\section*{Question: is the Arrhenius slope the O$_2$ capture barrier if dissociation is barrierless?}

In my model of the Si--SiO$_2$ interface, a dissolved O$_2$ molecule is captured in a Si--Si bond (rate constant $k_1$) and then either is released intact (rate $k_r$) or dissociates (rate $k_d$). Dissociation is assumed to be barrierless, with $k_d\gg k_r$.

I have two kinds of values at three temperatures, made up for this exercise and rounded as data are. The first is the steady rate constant $k_{\rm eff}$ at low coverage, meaning the dissociation rate per site divided by the O$_2$ concentration. Its relative standard error is $s=0.01$. The second comes from a separate set of $N=10000$ independent trajectories per temperature, each started in the captured state: $n$ of them ended in release, the rest in dissociation.

\begin{center}
\begin{tabular}{cccc}
row & $T$ (K) & $k_{\rm eff}$ (nm$^3$/ns) & $n$ \\
\hline
L & 1000 & 0.304 & 93 \\
M & 1200 & 0.535 & 228 \\
H & 1500 & 0.927 & 596 \\
\end{tabular}
\end{center}

Can I read the capture barrier off the Arrhenius plot of $k_{\rm eff}$? Which other parameters can I infer, and with what errors?

\section*{Answer}

The slope falls short of the capture barrier by more than three standard errors. The release counts let you correct it, and they also give the release barrier.

\subsection*{The forward model}

Take identical, independent sites, each holding at most one molecule. Let every dissociation expose a fresh site, so that their number is constant, and hold the O$_2$ concentration $c$ fixed. The occupied fraction $\theta$ obeys
\begin{equation}
\frac{d\theta}{dt}=k_1c\,(1-\theta)-(k_r+k_d)\,\theta .
\end{equation}
In the steady state $\theta=k_1c/(k_1c+k_r+k_d)$, and the dissociation rate per site is $k_d\theta$. At low coverage, $k_1c\ll k_r+k_d$, this rate becomes $k_{\rm eff}c$ with
\begin{equation}\label{eq:keff}
k_{\rm eff}=\frac{k_1k_d}{k_r+k_d}=k_1(1-p),\qquad p=\frac{k_r}{k_r+k_d}.
\end{equation}
A captured molecule survives for a time $t$ with probability $e^{-(k_r+k_d)t}$, so its probability of release is $\int_0^\infty k_re^{-(k_r+k_d)t}\,dt=p$. Your counts therefore estimate $p$ as $n/N$.

Write $\beta=1/(k_BT)$ and $k_j=A_je^{-\beta E_j}$ for $j=1,r,d$, with constant prefactors and barriers. Differentiating the logarithm of \eqref{eq:keff} gives the apparent barrier
\begin{equation}\label{eq:app}
\begin{split}
E_{\rm app}=-\frac{d\ln k_{\rm eff}}{d\beta}
&=E_1+E_d-\frac{k_rE_r+k_dE_d}{k_r+k_d}\\
&=E_1+(E_d-E_r)\,p .
\end{split}
\end{equation}
With your assumption $E_d=0$, this is $E_1-pE_r$. For $E_r>0$, heating increases the share of molecules released, which lowers the apparent barrier.

\subsection*{What the data can determine}

Multiplying $k_r$ and $k_d$ by the same function of temperature changes neither $k_{\rm eff}$ nor $p$. The data thus fix the ratio $\rho=A_r/A_d$ and the difference $E_r-E_d$, but not their members separately. In particular, $E_d=0$ is a premise that these data cannot test. With it, four unknowns remain: $A_1$, $E_1$, $\rho$ and $E_r$.

Define $y=\ln(k_{\rm eff}/k_0)$, with the unit $k_0=1$ nm$^3$/ns, and $x=k_r/k_d=p/(1-p)$. Two combinations of the data are linear in $\beta$:
\begin{equation}\label{eq:uv}
\begin{aligned}
u&=y-\ln(1-p)=\ln(A_1/k_0)-\beta E_1,\\
v&=\ln x=\ln\rho-\beta E_r .
\end{aligned}
\end{equation}
Rows L, M and H give $x=0.00939$, $0.0233$ and $0.0634$. All are below a tenth, in keeping with $k_d\gg k_r$.

I use the outer rows for the parameters and keep the middle row as a test. With $\Delta=\beta_L-\beta_H=3.868$ eV$^{-1}$, the solution of \eqref{eq:uv} is
\begin{equation}\label{eq:inv}
\begin{aligned}
E_1&=\frac{u_H-u_L}{\Delta}, &\qquad \ln\frac{A_1}{k_0}&=\frac{\beta_Lu_H-\beta_Hu_L}{\Delta},\\
E_r&=\frac{v_H-v_L}{\Delta}, &\qquad \ln\rho&=\frac{\beta_Lv_H-\beta_Hv_L}{\Delta}.
\end{aligned}
\end{equation}

\subsection*{How the errors carry through}

Treat the temperatures as free of error and the six readings as independent, and work to first order in their errors. Then $\mathrm{Var}\,y=s^2$, and the binomial distribution of $n$ gives $\mathrm{Var}\,p=p(1-p)/N$, evaluated at $p=n/N$. From \eqref{eq:uv},
\begin{equation}
\delta u=\delta y+\frac{\delta p}{1-p},\qquad
\delta v=\frac{\delta p}{p(1-p)} .
\end{equation}
Squaring or multiplying these and averaging gives, for each row,
\begin{equation}\label{eq:var}
\begin{aligned}
U&\equiv\mathrm{Var}\,u=s^2+\frac{p}{N(1-p)},\\
V&\equiv\mathrm{Var}\,v=\frac{1}{Np(1-p)},\\
W&\equiv\mathrm{Cov}(u,v)=\frac{1}{N(1-p)} .
\end{aligned}
\end{equation}
The estimates \eqref{eq:inv} are linear in $u$ and $v$, and different rows are independent. Hence
\begin{equation}\label{eq:sig}
\sigma^2(E_1)=\frac{U_L+U_H}{\Delta^2},\qquad
\sigma^2\!\left(\ln\frac{A_1}{k_0}\right)=\frac{\beta_L^2U_H+\beta_H^2U_L}{\Delta^2},
\end{equation}
and the same formulas with $V$ in place of $U$ hold for $E_r$ and $\ln\rho$. The model's parameters, with one standard error each, are

\begin{center}
\begin{tabular}{lll}
parameter & value & standard error \\
\hline
$E_1$ & 0.3017 eV & 0.0037 eV \\
$A_1$ & 10.2 nm$^3$/ns & 0.037 in $\ln(A_1/k_0)$ \\
$E_r$ & 0.494 eV & 0.029 eV \\
$\rho$ & 2.9 & 0.24 in $\ln\rho$ \\
\end{tabular}
\end{center}

Equation \eqref{eq:var} explains why $E_1$ is the better determined barrier. As $p$ becomes small, $U$ tends to $s^2$, while $V$ grows as $1/(Np)=1/n$. Counting noise supplies 3.5\% of the variance of $E_1$. It supplies the whole variance of $E_r$, and 86\% of that comes from the 93 releases in the coldest row. Rare release thus protects the capture barrier from counting noise and makes the release barrier uncertain.

The two barriers share the counts, so their errors have the covariance $(W_L+W_H)/\Delta^2$. This enters the binding energy $D=E_r-E_1$ of the captured state, defined by $k_1/k_r\propto e^{\beta D}$. Since $U+V-2W=s^2+(1-p)/(Np)$,
\begin{equation}
\sigma^2(D)=\frac{1}{\Delta^2}\left[2s^2+\frac{1-p_L}{n_L}+\frac{1-p_H}{n_H}\right],
\end{equation}
and $D=0.192\pm0.029$ eV.

\subsection*{Testing the middle row}

Your temperatures are equally spaced in $\beta$. For any quantity $f$ linear in $\beta$, the second difference $Q_f=f_L-2f_M+f_H$ therefore vanishes. The model predicts $Q_u=Q_v=0$, with variances $U_L+4U_M+U_H$ and $V_L+4V_M+V_H$. The data give
\begin{equation}
Q_u=0.009\pm0.025,\qquad Q_v=0.09\pm0.17.
\end{equation}
Both lie within one standard error of zero, so the middle row is consistent with the inferred parameters.

\subsection*{What the Arrhenius plot alone gives}

By \eqref{eq:app}, the apparent barrier falls from 0.297 eV at 1000 K to 0.272 eV at 1500 K. The straight line through the outer points yields its average over $\beta$:
\begin{equation}
E_s=\frac{y_H-y_L}{\Delta}
=\frac{1}{\Delta}\int_{\beta_H}^{\beta_L}E_{\rm app}\,d\beta
=E_1-\frac{1}{\Delta}\ln\frac{1-p_L}{1-p_H}.
\end{equation}
Its standard error is $\sqrt2\,s/\Delta$, so $E_s=0.2882\pm0.0037$ eV. The deficit $E_1-E_s$ is 0.0135 eV, or 3.6 times $\sigma(E_1)$. It depends on the release probabilities and not on $s$, so more precise rates would not remove it.

The plot below shows the model's apparent barrier against temperature for the inferred $E_1=0.3017$ eV, $E_r=0.494$ eV and $\rho=2.9$, extended beyond the range of your data. The curve approaches $E_1$ at low temperature, where release is rare, and falls further below it on heating. The slope $E_s$ is its average over $\beta$ between the marked rows L and H, so it too lies below $E_1$.

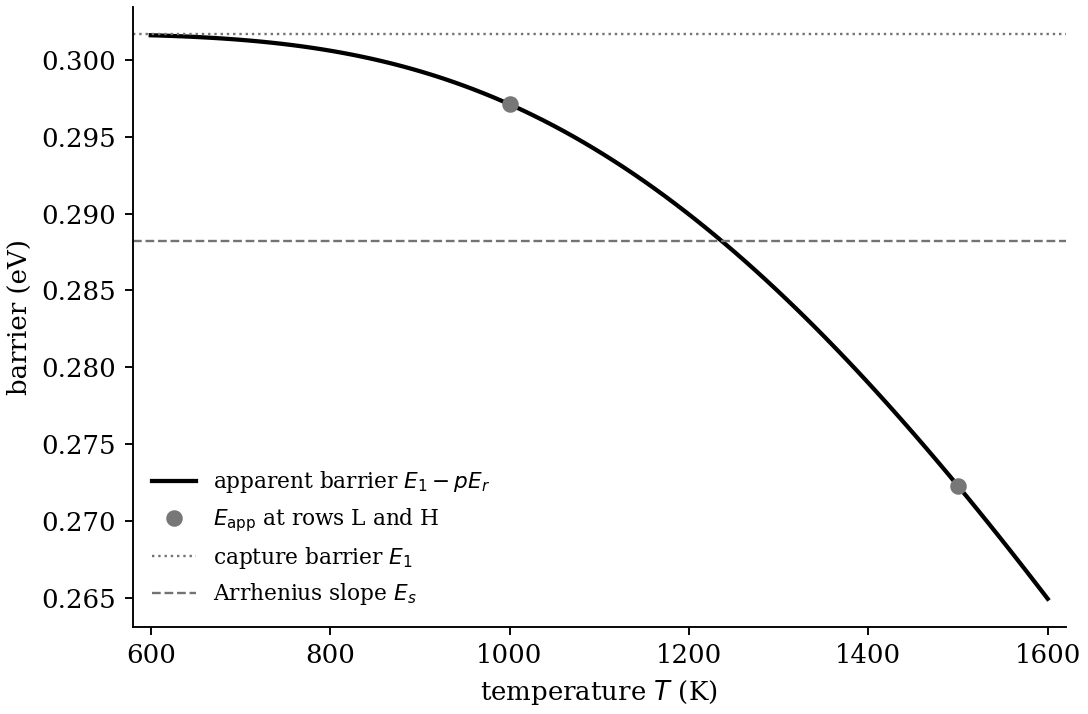

To see whether the bending of the plot would reveal this deficit, write $y=u-\ln(1+x)$. The model has $Q_u=0$ and $x_M=\sqrt{x_Lx_H}$, and so predicts
\begin{equation}
Q_y^{\rm model}=\ln\frac{\left(1+\sqrt{x_Lx_H}\right)^2}{(1+x_L)(1+x_H)}=-0.023.
\end{equation}
The rates give $Q_y=-0.016$, with standard error $\sqrt6\,s=0.024$. This is within one standard error both of the prediction and of zero, the value for no release. Making the predicted bending a three-standard-error effect would require $s=|Q_y^{\rm model}|/(3\sqrt6)$, or 0.31\%.

At your precision, the rates alone are therefore compatible both with a capture barrier $E_s$ and no release, and with the higher barrier $E_1$ and weak release. The counts select the second case and give $E_1=0.3017\pm0.0037$ eV.